Cross-mode and self-mode Duffing shifts in a stretched string

A string that vibrates between fixed clamps has to stretch. Stretching raises its tension, and the tension sets the frequency of every mode. The amplitude of one mode therefore shifts its own frequency (the self-shift) and the frequencies of the other modes (the cross-shift). We derive both shifts for a straight string, extend them to a string tensioned by the pull of a gate electrode, and evaluate them for a model carbon nanotube.

1. Premises and conventions

The string spans 0 ≤ x ≤ L and has cross-section A_s, Young's modulus E and mass per length μ. Its axial stiffness is K = E A_s/L. The transverse displacement is u(x,t) and the axial displacement is ξ(x,t). A prime means ∂/∂x, and integrals over x run from 0 to L. Frequencies ω are angular, and amplitudes are peak values.

The results hold under these premises.

(a) The string is uniform and linearly elastic, with no bending stiffness and no damping. When straight and at rest it carries a tension T_r > 0.

(b) Both ends are fixed, and the motion lies in one plane.

(c) Slopes are small, so the strain added by a displacement is ξ′ + u′²/2.

(d) Axial inertia is omitted.

(e) A transverse load f per length is uniform, constant in time and independent of u. The displacement u is positive along the load.

(f) A finite number of modes oscillate freely. The tension change they cause is small compared with the static tension T_0, and the shifts are calculated to first order in that ratio.

2. Equations of the modes

By (a) and (c), the tension is T = T_r + E A_s (ξ′ + u′²/2). By (d), the axial forces on each element balance, so T is the same at every x. Average the expression for T over the length. The term ξ′ drops out because ξ vanishes at both ends, leaving

T = T_r + (K/2) ∫ u′² dx.   (1)

Newton's second law for the transverse motion of an element is

μ ∂²u/∂t² = T u″ + f.   (2)

First take a straight string, with f = 0 and T_0 = T_r. Expand its displacement in modes that vanish at the clamps:

u = Σ_j q_j(t) φ_j(x),   φ_j = sin(jπx/L).

Different φ_j are orthogonal on the span, and so are their slopes. The modal mass and the slope integral are

M_j = μ ∫ φ_j² dx = μL/2,   I_j = ∫ φ_j′² dx = j²π²/(2L).   (3)

Orthogonality removes the mixed products from (1), so the tension change τ = T − T_0 is

τ = (K/2) Σ_j I_j q_j².   (4)

Multiply (2) by φ_n and integrate over x. Integration by parts turns ∫ φ_n u″ dx into −I_n q_n. Division by M_n then gives

d²q_n/dt² + ω_n² (1 + τ/T_0) q_n = 0,   ω_n² = T_0 I_n/M_n.   (5)

The small-amplitude frequencies are ω_n = (nπ/L)√(T_0/μ). Through τ, equation (5) contains a term in q_n³, which is the Duffing nonlinearity, and a term in q_m² q_n for each other mode m.

3. Amplitudes and phases

Describe each mode by an amplitude a_n and a phase θ_n, defined by

q_n = a_n cos θ_n,   dq_n/dt = −ω_n a_n sin θ_n.

The derivative of the first expression must equal the second, and the second must satisfy (5). These two conditions read

(da_n/dt) cos θ_n − a_n (dθ_n/dt − ω_n) sin θ_n = 0,

(da_n/dt) sin θ_n + a_n (dθ_n/dt − ω_n) cos θ_n = ω_n (τ/T_0) a_n cos θ_n.

Solving them for the two rates gives

da_n/dt = (ω_n a_n/2)(τ/T_0) sin 2θ_n,

dθ_n/dt − ω_n = (ω_n/2)(τ/T_0)(1 + cos 2θ_n).   (6)

With cos²θ = (1 + cos 2θ)/2, equation (4) becomes

τ/T_0 = Σ_j ε_j (1 + cos 2θ_j),   ε_j = K I_j a_j²/(4T_0).   (7)

Each mode thus adds a mean tension ε_j T_0 and an equally large ripple at twice its frequency.

By (f), the ε_j are small, so the amplitudes and the phase offsets θ_j − ω_j t change slowly. The first-order averaging theorem then lets us replace the right sides of (6) by their averages over the common period 2π/ω_1, taken at fixed amplitudes and offsets.

A product of sinusoids of 2θ_j and 2θ_n oscillates at 2(ω_j + ω_n) and 2(ω_j − ω_n). Different modes have different frequencies, so such a product averages to zero for j ≠ n. For j = n, cos²2θ_n averages to 1/2 and cos 2θ_n sin 2θ_n to zero. With ⟨ ⟩ for the average, and δ_jn equal to 1 for j = n and 0 otherwise,

⟨(1 + cos 2θ_j) sin 2θ_n⟩ = 0,

⟨(1 + cos 2θ_j)(1 + cos 2θ_n)⟩ = 1 + δ_jn/2.   (8)

The first line shows that the amplitudes stay constant at this order. The second gives the frequency shift δω_n = ⟨dθ_n/dt⟩ − ω_n:

δω_n/ω_n = (3/4) ε_n + (1/2) Σ_(m≠n) ε_m.   (9)

4. The two shifts and the factor 2/3

Insert ε_j from (7) into (9). Use K = E A_s/L and, from (5), ω_n/T_0 = I_n/(M_n ω_n). The cross-shift of mode n caused by a mode m ≠ n is

δω_n(cross) = E A_s I_n I_m a_m²/(8 L M_n ω_n).   (10)

The self-shift is

δω_n(self) = 3 E A_s I_n² a_n²/(16 L M_n ω_n).   (11)

Setting m = n in (10) gives the coefficient 1/8 where (11) has 3/16. The cross-shift formula therefore yields 2/3 of the true self-shift.

The missing third comes from the ripple in (7). The mean tension acts on all modes alike. The ripple of another mode averages away, but a mode's own ripple is locked to its motion and supplies the extra 1/2 in (8).

The energy of a mode at leading order is T_0 I_j a_j²/2, so modes of equal energy have equal ε_j. By (9), a given energy placed in another mode shifts mode n by 2/3 as much as the same energy placed in mode n.

Energy conservation confirms (11) without averaging. With one mode excited, put y = q_n/a_n and s = ω_n t, where a_n is the turning-point amplitude. Equation (5) becomes d²y/ds² + y + 2ε_n y³ = 0, whose first integral is

(dy/ds)² = (1 − y²)[1 + ε_n(1 + y²)].

Substituting y = sin χ, the period in s is the integral of [1 + ε_n(1 + sin²χ)]^(−1/2) over χ from 0 to 2π. To first order this is 2π(1 − 3ε_n/4), so the frequency rises by the fraction 3ε_n/4, as in (9).

5. Tension supplied by a gate

A gate beside the string tensions it by pulling it into a curve. For f > 0, the static solution of (1) and (2) is

u_0 = f x(L − x)/(2T_0),

T_0 = T_r + T_g,   T_g = (K/2) ∫ u_0′² dx = K f² L³/(24 T_0²).   (12)

Let r = T_g/T_0 be the share of the tension supplied by the gate. Since T_r > 0, it lies between 0 and 1.

The sag u_0 is symmetric about the midpoint, while the modes with even j are antisymmetric. Take the freely oscillating modes to be even, and write

u = u_0 + w + Σ_j q_j φ_j,

where w(x,t) is the symmetric motion that these modes force through the tension. Symmetric terms drop out when (2) is projected on an even φ_n. The even modes therefore remain sinusoidal and still obey (5) and (6), with T_0 from (12).

The change lies in τ. The motion w is of second order in the amplitudes, so w′² and τw″ are of fourth order and are dropped under (f). Equation (1) and the symmetric part of (2) become

τ = K ∫ u_0′ w′ dx + (K/2) Σ_j I_j q_j²,   (13)

μ ∂²w/∂t² = T_0 w″ − τ f/T_0.   (14)

These equations are linear in τ and w, so the mean and the ripples can be solved separately.

For the mean tension change τ_0, equation (14) gives w = −(τ_0/T_0) u_0: the sag shrinks. By (12), the first term of (13) is then −2rτ_0. Hence τ_0 = −2rτ_0 + T_0 Σ_j ε_j, or

τ_0 = η_0 T_0 Σ_j ε_j,   η_0 = 1/(1 + 2r).   (15)

For a ripple τ_j cos 2θ_j, put w = W(x) cos 2θ_j, with θ_j advancing at ω_j to leading order. Equation (14) becomes

W″ + k²W = τ_j f/T_0²,   k = 2jπ/L.

Its symmetric solution that vanishes at both clamps is

W = τ_j f (1 − cos kx)/(k² T_0²).

Integration by parts with u_0″ = −f/T_0 gives

K ∫ u_0′ W′ dx = (K f/T_0) ∫ W dx = 6rτ_j/(j²π²).

Equation (13) now requires τ_j = 6rτ_j/(j²π²) + T_0 ε_j, or

τ_j = η_j T_0 ε_j,   η_j = 1/[1 − 6r/(j²π²)].   (16)

The denominator is positive because r < 1 and j ≥ 2. Equation (7) is thus replaced by τ/T_0 = Σ_j ε_j (η_0 + η_j cos 2θ_j). Averaging (6) as before gives, for even n and m,

δω_n/ω_n = (1/4)(2η_0 + η_n) ε_n + (1/2) η_0 Σ_(m≠n) ε_m.   (17)

The sag multiplies the cross-shift (10) by η_0 and the self-shift (11) by (2η_0 + η_n)/3. At equal mode energies,

cross-shift/self-shift = 2η_0/(2η_0 + η_n).   (18)

This ratio tends to 2/3 as r tends to zero. For r > 0 it is smaller than 2/3, because η_0 < 1 < η_n.

The fractional shift δω_n/ω_n from (17), divided by the ε of the mode that causes it, is plotted against r for the self-shifts of modes 2 and 4 and for the cross-shift, which is the same for every pair of even modes. The curves start from the straight-string values 3/4 and 1/2 and all fall as the sag takes up more of the mean stretch, but the gap η_n/4 that a mode's own ripple supplies widens. At r = 0.892, marked for the nanotube of the next section, the ratio of cross-shift to self-shift for mode 2 has dropped from 2/3 to 0.383.

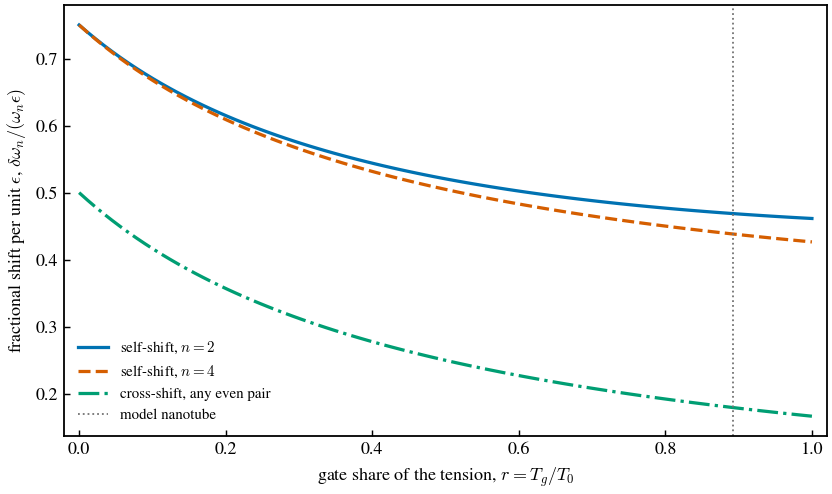

6. Numerical illustration: a gate-tensioned nanotube

Take a model carbon nanotube that obeys premises (a) to (f). The following parameters are all assumed, so the results are those of the model:

Length: L = 2 μm
Cross-section: A_s = 1.5 nm²
Young's modulus: E = 1000 GPa
Mass per length: μ = 3 × 10⁻¹⁵ kg/m
Tension without gate load: T_r = 0.2 nN
Growth of the gate capacitance per length with displacement, taken as constant: G = 3 × 10⁻⁶ F/m²

At a gate voltage V = 10 V, the electrostatic load is f = G V²/2 = 1.50 × 10⁻⁴ N/m. Solving (12) gives T_0 = 1.85 nN, of which the gate supplies the share r = 0.892. The midpoint sag is f L²/(8T_0) = 40.6 nm. Modes 2 and 4 have the frequencies ω_2/2π = 392 MHz and ω_4/2π = 785 MHz.

Choose the amplitudes a_2 = 2 nm and a_4 = 1 nm. They give the two modes equal energies, with ε_2 = ε_4 = 0.00401.

For a straight string at this same tension, (10) and (11) give the following shifts of mode 2:

Cross-shift from mode 4: δω_2/2π = 786 kHz
Self-shift: δω_2/2π = 1179 kHz
Ratio: 2/3

For the tube tensioned by the gate, (15) and (16) give η_0 = 0.359 and η_2 = 1.16. Equation (17) then gives:

Cross-shift from mode 4: δω_2/2π = 282 kHz
Self-shift: δω_2/2π = 737 kHz
Ratio: 0.383

The two strings have the same tension and the same small-amplitude frequencies for these modes. In the gate-tensioned tube, the shrinking sag takes up part of the mean stretch and makes the cross-shift smaller by the factor 1 + 2r = 2.78.